# Why does the average potential of an infinite crystal depend on how I divide up its charge?

I have a periodic model of Ge: Gaussian-smeared positive ion cores plus a valence electron density. For the average electrostatic potential I was given, in Gaussian units,

$$V_{\rm mean}=-\frac{2\pi}{3\Omega}\int \rho\, r^2\,d^3r ,$$

said to be the $G\to0$ limit of $4\pi\rho(G)/G^2$. What is the region of integration, and how can one bulk density give several answers? And what happens to the average if I broaden the cores and leave the valence density alone?

---

## Answer

The integral runs over all space, and its integrand is the charge density of **one neutral building unit**, not the periodic density. Many different units build the same crystal. Their second moments differ, and so do the averages. Broadening the cores is a different operation: it changes the density itself. Both effects are derived below.

### Conventions and premises

I use SI units; replacing $1/\varepsilon_0$ by $4\pi$ gives your Gaussian form. $V$ is the electrostatic potential, so an electron has potential energy $-eV$, with $e>0$. The lattice vectors are $\mathbf R$, the primitive cell has volume $\Omega$, and the periodic charge density is

$$\rho(\mathbf r)=\sum_{\mathbf R} f(\mathbf r-\mathbf R).$$

The unit $f$ may extend beyond one cell and overlap its neighbours. I assume that it

1. is bounded and decays at least exponentially;
2. has zero charge, $\int f\,d^3r=0$;
3. has zero dipole, $\int f\,\mathbf r\,d^3r=0$;
4. has zero traceless quadrupole. With $M_{ij}=\int f\,r_ir_j\,d^3r$ and $M=\sum_i M_{ii}=\int f\,r^2d^3r$, this means $M_{ij}=\tfrac13M\delta_{ij}$.

By premises 2 and 3, $M$ does not depend on the origin: $\int f\,|\mathbf r-\mathbf c|^2d^3r=M$ for every fixed $\mathbf c$.

### Step 1: what the periodic density leaves open

Insert Fourier series into Poisson's equation $-\nabla^2V=\rho/\varepsilon_0$:

$$G^2V_{\mathbf G}=\rho_{\mathbf G}/\varepsilon_0 .$$

This fixes every coefficient with $\mathbf G\neq0$. At $\mathbf G=0$ it reads $0=0$, since the cell is neutral, and $V_{\mathbf G=0}$, the cell average, remains free.

Nor can one take a limit of $\rho_{\mathbf G}/G^2$ with the periodic density alone. The reciprocal lattice is discrete, so no nonzero $\mathbf G$ comes arbitrarily close to zero. A limit needs a function defined between the reciprocal lattice points. The unit supplies one:

$$\tilde f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}d^3r,\qquad \rho_{\mathbf G}=\tilde f(\mathbf G)/\Omega .$$

Different units agree at all $\mathbf G$ but may differ between them. This is where the ambiguity enters.

### Step 2: the average as an integral over one unit's potential

Let $v(\mathbf r)$ be the potential of one isolated unit, with $v\to0$ at infinity. Premises 2–4 remove the $1/r$, $1/r^2$ and $1/r^3$ terms of its multipole expansion, leaving $v=O(r^{-4})$. Since $f$ is bounded and decays exponentially, $v$ is also bounded. Therefore $\int|v|\,d^3r$ is finite, and

$$V(\mathbf r)=\sum_{\mathbf R}v(\mathbf r-\mathbf R)$$

converges absolutely. It is periodic and solves Poisson's equation for $\rho$.

Absolute convergence also gives this sum a physical meaning. Build a finite crystal from these units and let it grow in all directions around a fixed interior point. The potential at that point, measured from zero at infinity, tends to $V(\mathbf r)$ whatever the shape of the crystal.

Now average over a cell. The translated cells tile space, so the sum of cell integrals becomes one integral over all space:

$$V_{\rm mean}=\frac1\Omega\int_{\rm cell}\sum_{\mathbf R}v(\mathbf r-\mathbf R)\,d^3r=\frac1\Omega\int_{\rm all\ space}v(\mathbf r)\,d^3r=\frac{\tilde v(0)}{\Omega}.$$

### Step 3: the small-wavevector limit

For $\mathbf k\neq0$, Poisson's equation for the isolated unit gives $\tilde v(\mathbf k)=\tilde f(\mathbf k)/(\varepsilon_0k^2)$. Because $v$ is absolutely integrable, $\tilde v$ is continuous, so its value at zero is the limit of this quotient.

Expand the exponential in $\tilde f$. The charge and dipole terms vanish, leaving

$$\tilde f(\mathbf k)=-\frac12\sum_{ij}k_ik_jM_{ij}+O(k^3).$$

With $M_{ij}=\tfrac13M\delta_{ij}$ the double sum is $k^2M/3$. Hence

$$\boxed{V_{\rm mean}=\frac1\Omega\lim_{\mathbf k\to0}\frac{\tilde f(\mathbf k)}{\varepsilon_0k^2}=-\frac{1}{6\varepsilon_0\Omega}\int f(\mathbf r)\,r^2\,d^3r}$$

With $1/\varepsilon_0\to4\pi$, the prefactor becomes $-2\pi/(3\Omega)$, as in your formula.

Premise 4 matters here. Without it the quotient tends to $-\sum_{ij}\hat k_i\hat k_jM_{ij}/(2\varepsilon_0)$, which depends on the direction of approach, and there is no single limit.

### Step 4: same crystal, different unit, different average

Diamond-structure Ge has an fcc lattice with cubic edge $a$ and $\Omega=a^3/4$. Each lattice point has twelve nearest lattice points, at the vectors $\mathbf d$ obtained from $(a/2)(\pm1,\pm1,0)$ and its permutations.

Take any bounded, exponentially decaying density $g$ with total charge $q$. Remove it from the unit and put back one twelfth of it at each $\mathbf d$:

$$f'(\mathbf r)=f(\mathbf r)-g(\mathbf r)+\frac1{12}\sum_{\mathbf d}g(\mathbf r-\mathbf d).$$

Summed over the lattice, each displaced copy of $g$ gives the same periodic function as $g$ itself, because $\mathbf d$ is a lattice vector. The added terms cancel the removed one, and $f'$ builds **the same bulk density** as $f$.

Next check the moments. The charge is unchanged. So is the dipole, because $\sum_{\mathbf d}\mathbf d=0$. In the second moment, the terms that are linear in $\mathbf d$ cancel for the same reason, which leaves

$$M'_{ij}-M_{ij}=\frac q{12}\sum_{\mathbf d}d_id_j=\frac{qa^2}{6}\,\delta_{ij}.$$

For the diagonal entry, eight of the twelve vectors have $d_x^2=a^2/4$, so the sum is $2a^2$. The off-diagonal products cancel in pairs. Thus $f'$ satisfies all the premises, and $M'-M=qa^2/2$. The boxed formula gives

$$V'_{\rm mean}-V_{\rm mean}=-\frac{qa^2}{12\varepsilon_0\Omega}=-\frac{q}{3\varepsilon_0a}.$$

Since $q$ can be any real number, the average can take any real value at fixed bulk density. The two potentials have the same coefficients at all $\mathbf G\ne0$, so they differ by a constant throughout the crystal. The bulk density therefore does not determine the zero of potential.

### Step 5: the missing information is at the surface

Build a finite crystal by placing units on a finite set $S$ of lattice points. Let $\chi_S(\mathbf R)$ be 1 if $\mathbf R$ is in $S$ and 0 otherwise, and let $N_S(\mathbf R)$ count how many of the twelve neighbours of $\mathbf R$ are in $S$. Replacing $f$ by $f'$ changes the charge density by

$$\sum_{\mathbf R}g(\mathbf r-\mathbf R)\left[\frac{N_S(\mathbf R)}{12}-\chi_S(\mathbf R)\right].$$

The bracket vanishes at a point of $S$ whose twelve neighbours all belong to $S$, and at an outside point with no neighbour in $S$. What remains is centred on lattice points at the boundary.

A slab with (001) faces shows that this boundary charge accounts for the whole shift. The lattice planes are $a/2$ apart, with area $a^2/2$ per point. Each point has four neighbours in its own plane and four in each adjacent plane. At a face, the last occupied plane therefore gains $-q/3$ per point and the first empty plane gains $+q/3$. Any dipole of $g$ itself cancels between the two planes. The outward dipole per area is

$$P=\frac q3\cdot\frac a2\cdot\frac{2}{a^2}=\frac{q}{3a}.$$

The potential rises by $P/\varepsilon_0$ on going outward through this double layer. With the outside potential held at zero, the interior shifts by $-P/\varepsilon_0=-q/(3\varepsilon_0a)$, in agreement with Step 4. Choosing a unit thus amounts to choosing a surface dipole for the crystal assembled from it.

### Step 6: Gaussian cores of different widths

Now take two identical atoms per primitive cell. Each has a core of charge $+Ze$ with density

$$\frac{Ze}{(2\pi\sigma^2)^{3/2}}\,e^{-r^2/2\sigma^2}.$$

As a model of the valence density, give each atom a spherical Gaussian cloud of charge $-Ze$ and width $s$. Each atom is neutral and spherical, so premises 2–4 hold for the two-atom unit.

The second moment of a normalized Gaussian is $3\sigma^2$. Since $M$ is independent of the origin for neutral, dipole-free atoms, the two contributions add:

$$M=6Ze(\sigma^2-s^2),\qquad V_{\rm mean}=\frac{4Ze\,(s^2-\sigma^2)}{\varepsilon_0a^3}.$$

Changing the core width from $\sigma_1$ to $\sigma_2$ at fixed valence density gives

$$V_{\rm mean}(\sigma_2)-V_{\rm mean}(\sigma_1)=-\frac{4Ze\,(\sigma_2^2-\sigma_1^2)}{\varepsilon_0a^3}.$$

The valence width cancels. This is not the rigid shift of Step 4, as the potential of one core shows:

$$v_{\rm core}(r)=\frac{Ze}{4\pi\varepsilon_0r}\,\mathrm{erf}\!\left(\frac{r}{\sqrt2\,\sigma}\right).$$

Outside the core the error function approaches 1 and the width drops out. Broadening lowers the potential inside the cores, and that local change lowers the average.

If a calculation sets $V_{\mathbf G=0}=0$, it subtracts the average. Then, apart from the core tails, the potential **between** the atoms rises by $V_{\rm mean}(\sigma_1)-V_{\rm mean}(\sigma_2)$ when the cores are broadened.

### Numerical illustration

For a Ge-like model crystal I assume a cubic edge $a=$ 5.7 Å, core charge number $Z=$ 4, valence-cloud width $s=$ 1.0 Å, and core widths $\sigma_1=$ 0.3 Å and $\sigma_2=$ 0.5 Å. For the second partition, I assume that $g$ is a part of one atom's valence cloud with charge $q=-\eta e$ and $\eta=$ 0.1. Step 4 then raises the average by $\eta e/(3\varepsilon_0a)$.

Step 5 is illustrated at one (001) face of a thick slab of this model crystal, with vacuum at $z>0$: the potential averaged over planes parallel to the face is plotted for both units, with core width 0.5 Å, the other parameters as above, and $g$ taken from the atoms in the second plane from the surface. Both curves go to zero in the vacuum, and deep inside they show the same oscillation, with the curve for $f'$ higher by 1.06 V. This offset builds up across the surface, where the two charge densities differ.

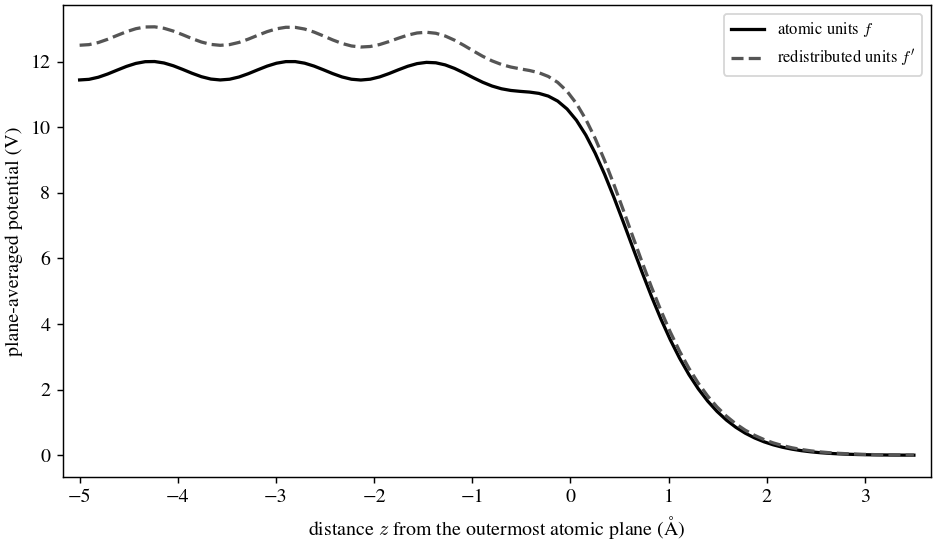

| Core width | $V_{\rm mean}$, atomic units $f$ | $V_{\rm mean}$, redistributed units $f'$ |
|---|---:|---:|
| 0.3 Å | 14.23 V | 15.28 V |
| 0.5 Å | 11.73 V | 12.78 V |

Along a row the bulk density is the same, and the average changes by 1.06 V. Down a column the density inside the cores changes, and the average changes by −2.50 V.

To see what zero-average potentials do, consider the tetrahedral interstitial site. It has four cores at distance $\sqrt3a/4$ and six at $a/2$. With the vacuum reference of Step 2, broadening these ten cores lowers the potential there by 0.076 mV. With both averages set to zero, the potential at the site instead rises by 2.50 V, apart from core tails. An electron's potential energy there falls by 2.50 eV.

This model shift exceeds the fundamental gap of Ge, 0.66 eV at 300 K (compiled value, Wing 2021). The shift 1.06 eV from repartitioning exceeds it too. Energies from the two core models therefore need a common reference before they are compared. The potential between the cores provides one here; a zero cell average does not.